NATURAL LOCALISED ORBITALS AND THEIR DELOCALISATION TAILS: SOLUTION KEY

Problem. A closed-shell density is expressed in localised orbitals, some of which are almost doubly occupied (Lewis orbitals) and the others almost empty (non-Lewis orbitals).
(a) Find the rotation that removes one density element between the two sets.
(b) Show that repeated rotations remove the whole block.
(c) Show that the resulting Lewis-type orbitals have occupation exactly 2.
(d) Find their tails, the transferred occupation and the stabilisation to lowest order in the coupling.
(e) Evaluate the results for a fluorine lone pair that donates into σ*CH orbitals.

CONVENTIONS AND PREMISES

The Lewis orbitals are φ_i, N in number. The non-Lewis orbitals are φ_j*, M in number. The star belongs to the label and does not mean complex conjugation. All orbitals and matrices are real, angles are in radians, and ᵀ denotes the transpose. L and N as block labels mean the Lewis and non-Lewis sets.

P1. The N + M orbitals are orthonormal and span the orbital space.

P2. The state is one closed-shell determinant with N doubly occupied orbitals. Its density matrix D, summed over spin, obeys D² = 2D and ½ Tr D = N. Its eigenvalues are therefore 2 (N times) and 0 (M times).

P3. The non-Lewis orbitals together hold fewer than two electrons.

In blocks,

   D = [ A  B ; Bᵀ  C ],

where A is Lewis–Lewis, B is Lewis–non-Lewis and C is non-Lewis–non-Lewis. P3 reads Tr C < 2, or Tr A > 2(N − 1).

Part (d) uses two more premises.

P4. The Fock matrix F commutes with D, and the N eigenvectors of F with the lowest eigenvalues are occupied.

P5. F = diag(e) + ηV, where V has a zero diagonal and every e_i lies below every e_j*. Orders are counted in η at fixed e and V. Hence F_ij* is of order η, and so are the off-diagonal elements within each set.

(a) ONE ROTATION

Mix one Lewis orbital with one non-Lewis orbital:

   φ_i′ = cos t φ_i + sin t φ_j*
   φ_j*′ = −sin t φ_i + cos t φ_j*

Inserting these into the density matrix gives

   D′_ij* = D_ij* cos 2t − ½(D_ii − D_j*j*) sin 2t
   D′_ii = ½(D_ii + D_j*j*) + ½(D_ii − D_j*j*) cos 2t + D_ij* sin 2t

The first element vanishes when

   tan 2t = 2D_ij* / (D_ii − D_j*j*).   (1)

Solutions of (1) that differ by π/2 exchange the two orbitals, apart from a sign. The convention is to take the one that gives φ_i′ the larger occupation. The second line shows that (cos 2t, sin 2t) must then be parallel to (D_ii − D_j*j*, 2D_ij*). For D_ii > D_j*j* this is the solution with |t| < π/4. For D_ii = D_j*j* it is t = ±π/4, with the sign of D_ij*.

(b) REMOVAL OF THE WHOLE BLOCK

A later rotation can restore an element that was removed earlier, so convergence needs a proof. The quantity to follow is Tr A, the total Lewis occupation.

After the rotation, D′_ii = μ is the larger eigenvalue of the two-by-two matrix with diagonal D_ii, D_j*j* and off-diagonal element D_ij*. Its characteristic equation is

   (μ − D_ii)(μ − D_j*j*) = D_ij*².

All eigenvalues of D lie between 0 and 2, so the diagonal elements and the eigenvalues of this submatrix do too. Hence 0 ≤ μ − D_j*j* ≤ 2, and for D_ij* ≠ 0

   μ − D_ii ≥ ½ D_ij*².   (2)

The other Lewis diagonal elements do not change, so (2) bounds from below the rise of Tr A in this rotation.

Tr A cannot exceed Tr D. The sum of all rises is therefore finite, and by (2) so is the sum of the squares of all removed elements. The removed elements thus tend to zero. If each rotation removes the element of B that is largest in magnitude, every element of B tends to zero with them.

(c) OCCUPATION EXACTLY 2

Rotations preserve D² = 2D. Its Lewis–Lewis block is

   ½(A² + BBᵀ) = A.   (3)

For each eigenvalue a of A, (3) makes a(2 − a) an eigenvalue of BBᵀ. By part (b) this tends to zero, so a approaches 0 or 2.

The value 0 is excluded as follows. Tr A never falls below its initial value Tr A₀. The other N − 1 eigenvalues of A are at most 2 each. Therefore

   a ≥ δ, with δ = Tr A₀ − 2(N − 1) > 0 by P3.

It follows that 2 − a ≤ ‖BBᵀ‖/δ → 0, and A tends to twice the unit matrix.

The orthogonal matrices form a compact set, so the sequence of orbital sets has at least one limit set. There, by continuity,

   B = 0, ½A = 1, and Tr C = Tr D − Tr A = 0.

C has no negative eigenvalues, so C = 0. Each limit orbital satisfies Dφ_i = 2φ_i: its occupation is exactly 2 and it lies in the occupied space. The N limit orbitals are orthonormal and therefore span that space. Their determinant equals the original one up to a sign. These are the natural localised orbitals.

(d) LOWEST-ORDER RESULTS

Step 1. Description of the occupied space.

Let the columns of [U_L ; U_N] be orthonormal occupied orbitals. Then A = 2U_L U_Lᵀ. The bound a ≥ δ applies to the initial A as well, so U_L is invertible. With X = U_N U_L⁻¹, the occupied space is spanned by the columns of Y = [1 ; X], that is, by

   φ_i + Σ_j* X_j*i φ_j*.

With Z = YᵀY = 1 + XᵀX the density matrix is D = 2Y Z⁻¹ Yᵀ, or in blocks

   A = 2Z⁻¹,  B = 2Z⁻¹Xᵀ,  C = 2X Z⁻¹Xᵀ.   (4)

Step 2. Equation for X.

Since F commutes with D, F maps the occupied space into itself: FY = YG for some matrix G. The upper and lower blocks of this equation are

   G = F_LL + F_LN X
   F_NL + F_NN X = XG.

Eliminating G gives

   F_NL + F_NN X − X F_LL − X F_LN X = 0.   (5)

Step 3. Solution to first order.

At η = 0 the occupied orbitals are the φ_i, and X = 0. The gap between the e_i and the e_j* makes the projector on the occupied space, and hence X, analytic in η near zero. So X is of order η. In (5) the off-diagonal parts of F_NN and F_LL then contribute at order η², and the last term at order η³. What remains is

   F_ij* + (e_j* − e_i) X_j*i = O(η²),

so that X_j*i = λ_ij* + O(η²), with

   λ_ij* = F_ij* / (e_i − e_j*).   (6)

Step 4. The tail of the natural localised orbital.

From (4), D_ij* = 2λ_ij* + O(η²), D_ii = 2 + O(η²) and D_j*j* = O(η²). Equation (1) becomes tan 2t = 2λ_ij* + O(η²), so t = λ_ij* + O(η²).

The rotations also affect one another. A rotation of φ_i with φ_j* changes the other elements of B in two ways:

   D′_il* = cos t D_il* + sin t D_j*l*
   D′_kj* = cos t D_kj* − sin t D_ki   (k ≠ i)

The elements D_j*l* and D_ki belong to C and to the off-diagonal part of A. Both are of order η², because Tr C = Tr D − Tr A starts at order η² and does not grow, while C and 1 − ½A have no negative eigenvalues. The changes are therefore of order η³.

An element once removed thus returns at order η³ at most. After at most NM rotations, either every element has been removed once, or the largest element is one that had been removed before. In both cases the whole of B is then of order η³. The same argument applied again lowers B by a further factor of order η² per NM rotations, so all later angles add up to order η³.

To first order the product of the rotations is the sum of their first-order parts, and

   φ_i(final) = φ_i + Σ_j* λ_ij* φ_j* + O(η²).   (7)

The sum in (7) is the delocalisation tail.

Step 5. Transferred occupation.

Expanding (4) with Z⁻¹ = 1 − XᵀX + O(η⁴) gives

   2 − D_ii = 2 Σ_j* λ_ij*² + O(η³)
   D_j*j* = 2 Σ_i λ_ij*² + O(η³).

Each pair moves 2λ_ij*² electrons from φ_i to φ_j*.

Step 6. Stabilisation.

The energy measure is Tr(DF) at fixed F, the sum of the occupied orbital energies counted twice. The reference is the density with every φ_i doubly occupied, for which it equals 2 Σ_i e_i. From D = 2Y Z⁻¹Yᵀ and FY = YG,

   Tr(DF) = 2 Tr(Z⁻¹YᵀFY) = 2 Tr(Z⁻¹Z G) = 2 Tr G = 2 Σ_i e_i + 2 Tr(F_LN X).

Hence, before any expansion,

   ΔE = 2 Σ_i Σ_j* F_ij* X_j*i.   (8)

Inserting (6) gives, for each pair and to lowest order,

   ΔE_ij* = −2F_ij*² / (e_j* − e_i).   (9)

This is negative because e_j* > e_i.

(e) NUMERICAL ILLUSTRATION: FLUORINE LONE PAIR TO σ*CH IN A MODEL OF FLUOROMETHANE

The system is a model of the process gas fluoromethane, CH₃F. Its assumed mirror plane contains C, F and one hydrogen, and exchanges the other two hydrogens, numbered 2 and 3. The donor n is the fluorine p lone pair perpendicular to this plane. Reflection changes the sign of n and exchanges σ₂* and σ₃*, the antibonds to hydrogens 2 and 3. Since F commutes with the reflection,

   ⟨n|F|σ₂*⟩ = f,  ⟨n|F|σ₃*⟩ = −f,

and n has no coupling to the antibonds that the reflection leaves unchanged. The model keeps n, σ₂* and σ₃*, with N = 1 and M = 2, and sets ⟨σ₂*|F|σ₃*⟩ = 0.

Assumed parameters:
   e_n = −14 eV
   e_σ* = 12 eV
   f = 2 eV

Lowest order. Equation (6) gives the tail coefficient on σ₂*,

   λ = f/(e_n − e_σ*) = −0.0769,

and the opposite value on σ₃*. Each antibond receives 2λ² = 0.0118 electrons, and each pair contributes −2f²/(e_σ* − e_n) = −0.308 eV. The totals for both antibonds are 0.0237 electrons and −0.615 eV.

Diagonalisation of the model. The combination (σ₂* − σ₃*)/√2 has energy e_σ* and couples to n with √2 f. The sum combination does not couple. The occupied orbital is therefore

   cos T n + sin T (σ₂* − σ₃*)/√2,  tan 2T = 2√2 f/(e_n − e_σ*),

with T = −0.107. Its coefficient on σ₂* is sin T/√2 = −0.0756. The transferred occupation is 2 sin² T = 0.0229, and (8) gives ΔE = 2√2 f tan T = −0.608 eV.

Rotations of the density. Equation (1) is applied first to the pair n, σ₂* and then to the pair n, σ₃*:

   Stage                  Angle        Occupation of the lone-pair orbital
   start                  none         1.9771
   after n with σ₂*       −0.0759      1.9886
   after n with σ₃*       0.0757       2.0000

After the second rotation both density elements between the lone-pair orbital and the antibonds vanish. The final orbital has the coefficients 0.994 on n, −0.0756 on σ₂* and 0.0756 on σ₃*, in agreement with the diagonalisation.

Comparison. For these parameters the lowest-order formulas exceed the diagonalised model by 3.5 % in the transferred occupation and by 1.2 % in the magnitude of the stabilisation.

The lowest-order curve rises above that of the diagonalised model, and the gap between them widens as the coupling grows. Plotted is the total occupation transferred to both antibonds against f, with e_n = −14 eV and e_σ* = 12 eV held fixed. The vertical line marks the assumed coupling, f = 2 eV, where the two curves are still close together.

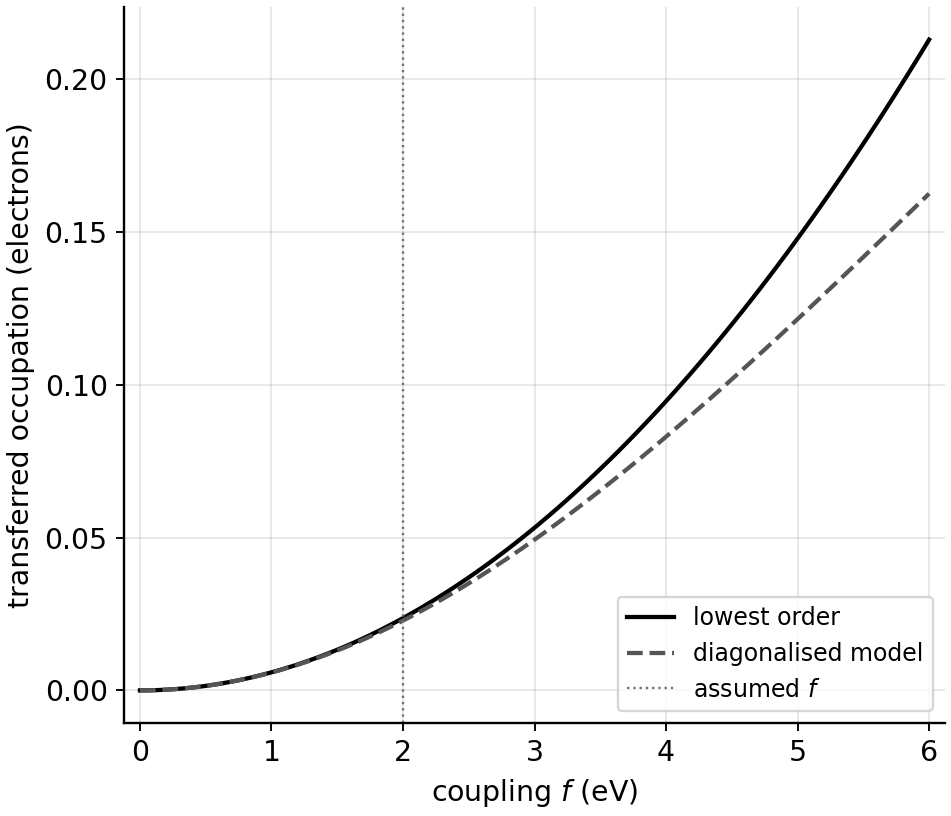

Result. In this model the natural localised lone pair holds exactly two electrons. It carries tails of opposite sign on the two σ*CH orbitals, and the stabilisation is 0.608 eV.